An empty-core ion has no potential inside radius $r_c$ and $-Z/r$ outside it. For a uniform electron density, the simple formula treats such ions as points and sums kinetic, exchange and Ewald energies. That counts an attraction inside the cores which the real potential lacks. The alpha-Z term removes it, and is therefore a positive energy, $E_{\alpha Z}=2\pi Z^2r_c^2/\Omega$ per atom, where $\Omega$ is the volume per atom. The curves below, for an fcc aluminium model with $Z=3$, show when that term can be dropped.

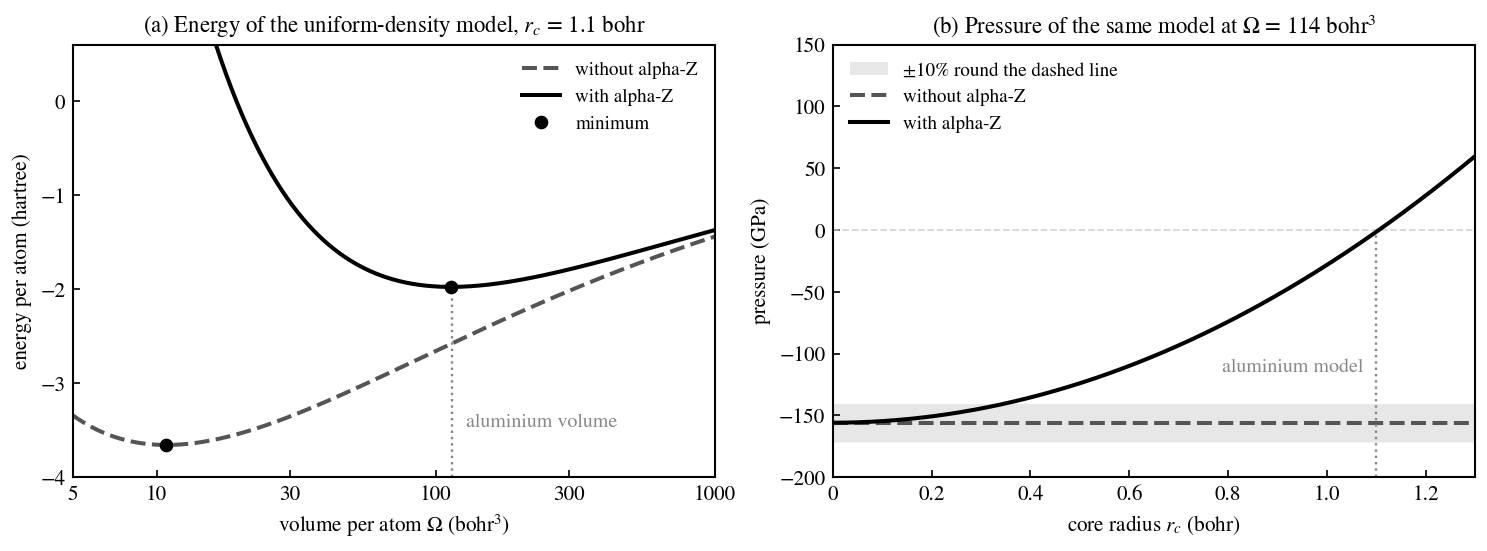

**1. Turn slopes into pressures.** On the logarithmic axis of (a), the slope per unit of $\ln\Omega$ is $-P\Omega$. Between 30 and 300 bohr³ the dashed curve climbs from about −3.35 to −2.0 hartree, so its mean slope is $1.35/2.30\approx0.59$ hartree. Divide by 114 bohr³, convert with 1 hartree/bohr³ = 29 421 GPa, and change the sign: $P\approx-150$ GPa. Check this against the dashed line in (b). At the same volume, the solid curve in (a) is almost flat.

**2. Find the range in core radius.** In (b), follow the solid curve from the left until it leaves the grey band. The exit is shallow and hard to place, but the zero crossing is sharp. The curve rises from the dashed line as $r_c^2$, and at the crossing, $r_0$, the rise equals the whole point-ion pressure. A fractional tolerance $\delta$ therefore ends at

$$r_c=r_0\sqrt{\delta}.$$

Read $r_0$ and divide by $\sqrt{10}$. **At 114 bohr³, the point-ion pressure is good to 10% for $r_c\lesssim0.35$ bohr.** For 1%, the limit is $r_0/10$, about 0.11 bohr. The aluminium model lies far outside both ranges.

**3. Find the range in volume, separately for each quantity.** Return to (a), where $r_c=1.1$ bohr. The gap between the curves falls to 10% of the dashed energy near 350 bohr³, and the point-ion energy stays within that tolerance up to the right edge.

The pressure is less forgiving. Because the gap varies as $1/\Omega$, its contribution to $P\Omega$ equals the gap itself. At 1000 bohr³ the gap is about 0.07 hartree, only 5% of the energy. The dashed slope there is about 0.42 hartree, so the pressure error is $0.07/0.42\approx17\%$. Converging curves can thus justify the simple formula for energy while still ruling it out for pressure.

**4. Keep the tolerance tied to the model.** These ranges measure the cost of omitting alpha-Z, not the distance from real aluminium. Correlation and the electrons' response to the ions are absent; at $r_c=1.1$ bohr and 114 bohr³, estimates of the two add roughly −34 GPa. The solid curve's near-zero pressure at the aluminium volume is therefore a cancellation within this model, not a prediction for the metal.